Dear colleague,

A baseplate node without a heat source can be removed from the thermal network of your module without changing the heat flow at any die or at the coolant. If conductances $G_i$ join the node to $N$ terminals, the network that replaces it is a mesh with one conductance between each pair of terminals,
\begin{equation}
g_{ij}=\frac{G_iG_j}{\sum_{k=1}^{N}G_k},\qquad i\neq j .
\label{eq:mesh}
\end{equation}
The way back carries a condition. For $N\geq 4$, a mesh of positive conductances is equivalent to a star with positive branches if and only if
\begin{equation}
g_{ij}g_{kl}=g_{ik}g_{jl}=g_{il}g_{jk}
\label{eq:tetrad}
\end{equation}
for every choice of four distinct terminals. I derive both statements, turn the condition into a test on temperature rises, and apply it to a module with six dies.

\paragraph{Premises and signs.}
The network is in steady state. The heat flow through each branch is a constant conductance times the temperature difference between its ends. The internal node has a single temperature $T_b$, and its connections are the $N$ branches $G_i>0$, one to each terminal. Terminal $i$ has temperature $T_i$, and $Q_i$ is the heat flow that enters the network there from outside, counted positive inward. I write $S=\sum_k G_k$.

Two networks with the same terminals are called equivalent if they draw the same $Q_1,\dots,Q_N$ for every choice of $T_1,\dots,T_N$. Internal temperatures do not enter this definition.

\paragraph{Removing the node.}
The branch law at terminal $i$ reads
\begin{equation}
Q_i=G_i(T_i-T_b).
\label{eq:branch}
\end{equation}
Since the node has no source and stores no heat in steady state, the flows arriving there add to zero:
\begin{equation}
\sum_{k=1}^{N}G_k(T_k-T_b)=0
\quad\Longrightarrow\quad
T_b=\frac{1}{S}\sum_{k=1}^{N}G_kT_k .
\label{eq:node}
\end{equation}
The node temperature is thus the mean of the terminal temperatures, weighted by the branch conductances. To insert it in (\ref{eq:branch}), write $T_i=\sum_k G_kT_i/S$, which holds because the weights $G_k/S$ add to one. Then
\begin{equation}
Q_i=\frac{G_i}{S}\sum_{k=1}^{N}G_k(T_i-T_k)
=\sum_{k\neq i}\frac{G_iG_k}{S}\,(T_i-T_k),
\label{eq:eliminated}
\end{equation}
where the term $k=i$ has dropped out because its temperature difference is zero. A mesh with conductances $g_{ij}=g_{ji}$ obeys
\begin{equation}
Q_i=\sum_{j\neq i}g_{ij}(T_i-T_j).
\label{eq:meshlaw}
\end{equation}
Comparison of the two expressions gives (\ref{eq:mesh}).

No other mesh does the same. Raise terminal $j$ by $\Delta T$ and hold all the others at a common temperature. Equation (\ref{eq:meshlaw}) then gives $Q_i=-g_{ij}\Delta T$ for each $i\neq j$. The terminal behaviour therefore fixes every mesh conductance, and two equivalent meshes are identical.

\paragraph{What a source at the node would change.}
Let the node release a power $P_b$. The balance becomes $\sum_k G_k(T_k-T_b)+P_b=0$, so $T_b$ rises by $P_b/S$ at fixed terminal temperatures, and
\begin{equation}
Q_i=\sum_{j\neq i}\frac{G_iG_j}{S}(T_i-T_j)-\frac{G_i}{S}P_b .
\label{eq:source}
\end{equation}
The mesh conductances are unchanged, but each terminal now receives the share $G_i/S$ of the power. A mesh without sources cannot supply this last term: at equal terminal temperatures it draws no heat, whereas the star delivers $P_b$. This is where the premise of a source-free node enters.

\paragraph{The condition is necessary.}
Suppose a mesh is equivalent to a star. Its conductances then have the form (\ref{eq:mesh}). For four distinct terminals,
\begin{equation}
g_{ij}g_{kl}=\frac{G_iG_j}{S}\,\frac{G_kG_l}{S}
=\frac{G_iG_jG_kG_l}{S^2}.
\label{eq:necessary}
\end{equation}
The right-hand side does not depend on how the four terminals are grouped in pairs. The other two groupings give the same value, which proves (\ref{eq:tetrad}).

\paragraph{The condition is sufficient.}
Now let all $g_{ij}$ be positive and let (\ref{eq:tetrad}) hold. I construct the star. For terminal $i$, choose two other terminals $j$ and $k$ and define a positive number $a_i$ by
\begin{equation}
a_i^2=\frac{g_{ij}g_{ik}}{g_{jk}} .
\label{eq:a}
\end{equation}
The value must not depend on the chosen pair. Replace $k$ by a fourth terminal $l$. The two values agree if
\begin{equation}
\frac{g_{ij}g_{ik}}{g_{jk}}=\frac{g_{ij}g_{il}}{g_{jl}}
\quad\Longleftrightarrow\quad
g_{ik}g_{jl}=g_{il}g_{jk},
\label{eq:independent}
\end{equation}
and the right-hand equality is part of (\ref{eq:tetrad}). Any pair can be turned into any other by replacing one member at a time, in at most two steps, so $a_i$ is well defined.

Next take two terminals $i$ and $j$ and use the same third terminal $k$ in both definitions:
\begin{equation}
a_i^2a_j^2=\frac{g_{ij}g_{ik}}{g_{jk}}\,\frac{g_{ij}g_{jk}}{g_{ik}}=g_{ij}^2
\quad\Longrightarrow\quad g_{ij}=a_ia_j ,
\label{eq:factor}
\end{equation}
the positive root being taken because all quantities are positive. Let $A=\sum_k a_k$ and choose the branches
\begin{equation}
G_i=a_iA .
\label{eq:star}
\end{equation}
Their sum is $S=A^2$, so $G_iG_j/S=a_ia_j=g_{ij}$. This star reproduces the mesh, and sufficiency is proved.

The star is also unique. For any positive star equivalent to the mesh, put $b_i=G_i/\sqrt S$. Then $b_ib_j=g_{ij}$, so $b_i^2=g_{ij}g_{ik}/g_{jk}=a_i^2$ and $b_i=a_i$. Summation over $i$ gives $\sqrt S=A$, which returns (\ref{eq:star}). If the sum in $A$ is written out, the branches follow directly from mesh data:
\begin{equation}
G_i=\sum_{m\neq i}g_{im}+\frac{g_{ij}g_{ik}}{g_{jk}} .
\label{eq:recover}
\end{equation}

With three terminals there is one pair $j,k$ for each $i$, so (\ref{eq:a}) is unambiguous without any condition. Every triangle of positive conductances therefore has an equivalent star.

Positivity of the mesh matters in the converse. Take four terminals with $g_{12}=g_{13}=g_{14}=g>0$ and the other three conductances zero. Each product in (\ref{eq:tetrad}) contains a zero factor, so the equalities hold. A star with positive branches would require $g_{23}>0$, which contradicts the data. A mesh with a missing link thus fails before any products are compared.

\paragraph{How many tests you need.}
The equalities (\ref{eq:tetrad}) are not all independent. Fix $a_1^2=g_{12}g_{13}/g_{23}$ and set $a_i=g_{1i}/a_1$ for $i\geq 2$. All links to terminal 1, and the link between 2 and 3, then have the form $a_ia_j$ by construction. What remains to be checked is
\begin{equation}
g_{ij}=\frac{g_{1i}\,g_{1j}\,g_{23}}{g_{12}\,g_{13}},
\qquad 2\leq i<j\leq N,\quad (i,j)\neq(2,3).
\label{eq:minimal}
\end{equation}
If these equations hold, every link factorises and the star exists by (\ref{eq:star}). Their number is
\begin{equation}
\frac{(N-1)(N-2)}{2}-1=\frac{N(N-3)}{2} .
\label{eq:count}
\end{equation}
The conductance on the left of each equation appears in none of the others, so each can be violated alone and none is redundant. Six dies and a coolant make $N=7$ and require 14 equations.

\paragraph{The same test in temperature rises.}
Let one terminal be the coolant, at temperature $T_c$ and with branch $G_c$, and let the other $n=N-1$ terminals be dies. Die $i$ releases the power $P_i$, all of which enters the network, so $Q_i=P_i$. Define the rises $\theta_i=T_i-T_c$ and the resistance matrix $R_{ij}$ by $\theta_i=\sum_jR_{ij}P_j$. In the star, the total power crosses the coolant branch, so $T_b-T_c=\sum_jP_j/G_c$. The branch law adds $P_i/G_i$ between die and node:
\begin{equation}
\theta_i=\frac{P_i}{G_i}+\frac{1}{G_c}\sum_{j=1}^{n}P_j,
\qquad
R_{ij}=\frac{\delta_{ij}}{G_i}+\frac{1}{G_c} .
\label{eq:R}
\end{equation}
An unpowered die passes no heat through its branch and takes the temperature of the node. If you power one die, all the idle dies must show the same rise, and that rise per watt must be the same whichever die you power.

The converse holds as well. Suppose a mesh has a matrix $R$ whose off-diagonal elements all equal $r>0$ and whose diagonal elements exceed $r$. The star with $G_c=1/r$ and $G_i=1/(R_{ii}-r)$ has the same matrix by (\ref{eq:R}). For any nonzero set of numbers $x_i$,
\begin{equation}
\sum_{i,j}x_iR_{ij}x_j=\sum_i(R_{ii}-r)x_i^2+r\Bigl(\sum_i x_i\Bigr)^2>0 ,
\label{eq:posdef}
\end{equation}
so $R$ can be inverted, and the rises determine the powers. The flow at the coolant terminal is minus their sum. Mesh and star therefore agree at every terminal. For a mesh of positive conductances with $N\geq4$, this test and (\ref{eq:tetrad}) are both equivalent to the existence of a star, and hence to each other. The counts agree too: $R$ is symmetric because $g_{ij}=g_{ji}$, and equality of its $n(n-1)/2$ off-diagonal elements is $n(n-1)/2-1=N(N-3)/2$ equations.

\paragraph{A direct path between two dies.}
Let a conductance $d>0$ connect dies 1 and 2 without passing through the baseplate node. At fixed terminal temperatures its heat flow adds to that of the mesh, so $g_{12}=G_1G_2/S+d$, while every other link keeps the value (\ref{eq:mesh}). For two further dies 3 and 4,
\begin{equation}
\frac{g_{12}g_{34}}{g_{13}g_{24}}=1+\frac{d\,S}{G_1G_2}>1 .
\label{eq:ratio}
\end{equation}
The condition fails, and no star on these terminals is equivalent to the network.

To find the effect on the rises, power die 1 alone with $P$. All the heat still leaves through the coolant branch, so $T_b-T_c=P/G_c$. With $u_i=T_i-T_b$, the balances of die 2 and of die 1 are
\begin{equation}
d(u_1-u_2)=G_2u_2,\qquad P=G_1u_1+d(u_1-u_2)=G_1u_1+G_2u_2 .
\label{eq:bridgebalance}
\end{equation}
The first gives $u_1=u_2(G_2+d)/d$. Inserted in the second, it yields $u_2$, and hence
\begin{equation}
R_{21}=\frac{1}{G_c}+\frac{d}{G_1G_2+d(G_1+G_2)} .
\label{eq:bridge}
\end{equation}
The other idle dies have $u_j=0$ and keep $R_{j1}=1/G_c$. The die that shares the direct path stands out by its larger rise.

\paragraph{Illustration: six silicon dies on one baseplate.}
Consider a model module. Dies 1 to 3 have an area of 100 mm$^2$ each, dies 4 to 6 an area of 50 mm$^2$ each, and all are 0.2 mm thick. Heat is released uniformly at the top face of each die, which is the terminal, and flows straight down. The thermal conductivity of silicon is 130 W/(m\,K) (compiled value, Ioffe Institute, temperature not stated). The layers between die and baseplate have an assumed resistance of 30 mm$^2$\,K/W for unit area, and the coolant branch an assumed conductance $G_c=20$ W/K. The results are those of this model.

Die and layers are in series. With thickness $t$, conductivity $\kappa$, layer resistance $\rho$ for unit area and die area $A_i^{\mathrm{die}}$,
\begin{equation}
G_i=\frac{A_i^{\mathrm{die}}}{t/\kappa+\rho} .
\label{eq:die}
\end{equation}
This gives 3.17 W/K for each large die and 1.59 W/K for each small one. The sum over all seven branches is $S=34.3$ W/K. Equation (\ref{eq:mesh}) then gives the mesh:

\begin{center}
\begin{tabular}{lc}
\hline
Pair of terminals & $g_{ij}$ (W/K)\\
\hline
large die, large die & 0.293\\
large die, small die & 0.147\\
small die, small die & 0.0733\\
large die, coolant & 1.85\\
small die, coolant & 0.925\\
\hline
\end{tabular}
\end{center}

Let each large die release 100 W and each small die 40 W. By (\ref{eq:R}) the large dies rise 52.5 K above the coolant and the small ones 46.2 K. The mesh must return the power put in. From one large die it carries 97.2 W to the coolant terminal and 2.78 W to the three small dies together. Nothing flows between the large dies, which are equally warm. The two flows add to the 100 W released.

Now add an assumed direct conductance $d=0.1$ W/K between dies 1 and 2. The link $g_{12}$ grows from 0.293 to 0.393 W/K, and the ratio (\ref{eq:ratio}) becomes 1.34 instead of 1. If die 1 alone is powered with 100 W, die 2 rises by 5.94 K and each of dies 3 to 6 by 5 K. The unequal products and the unequal rises both rule out a single star for this module. Its compact model can keep the direct conductance beside the baseplate star, or use the full mesh with the enlarged $g_{12}$.

The plot below shows the rises of the idle dies against the direct conductance $d$, with die 1 alone powered at 100 W, $G_1=G_2=3.17$ W/K and $G_c=20$ W/K held fixed. The two curves meet only at $d=0$, where the star is exact; as $d$ grows, die 2 becomes steadily warmer while dies 3 to 6 stay at 5 K. The vertical line marks the example with $d=0.1$ W/K.

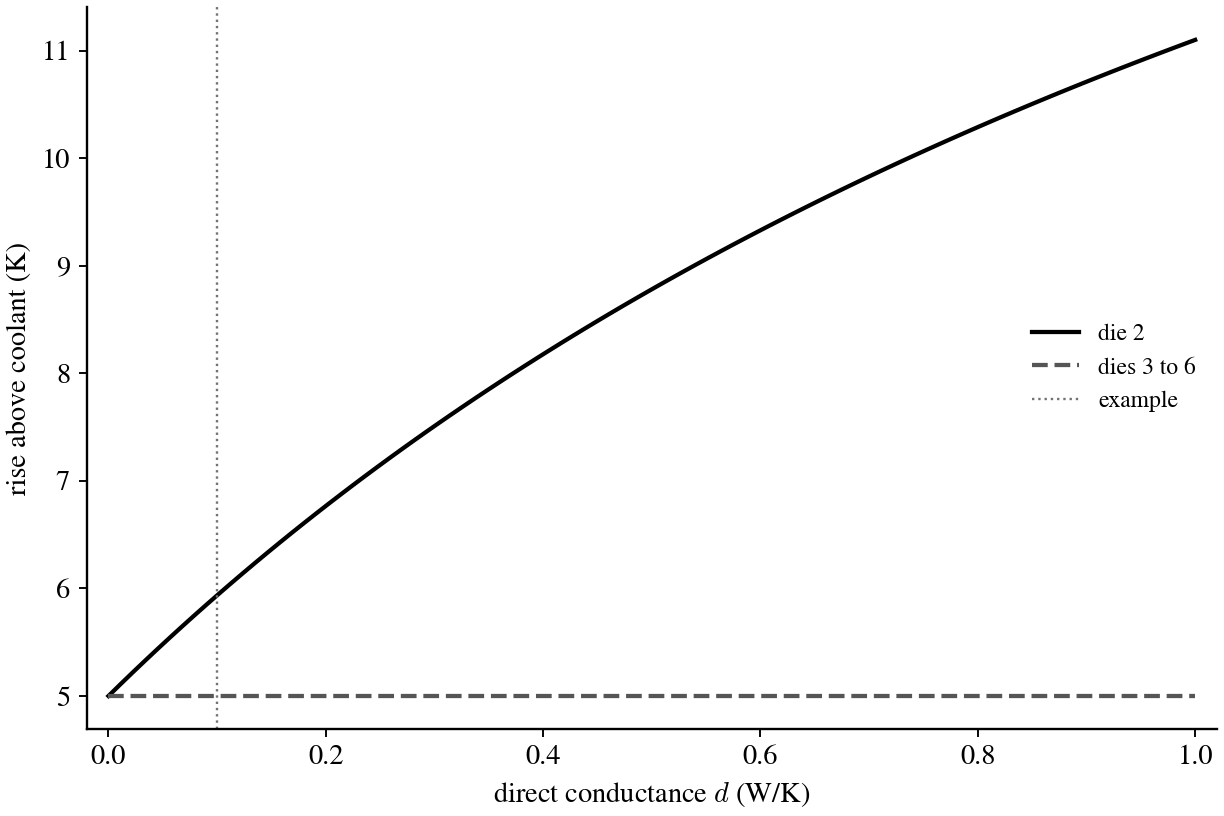

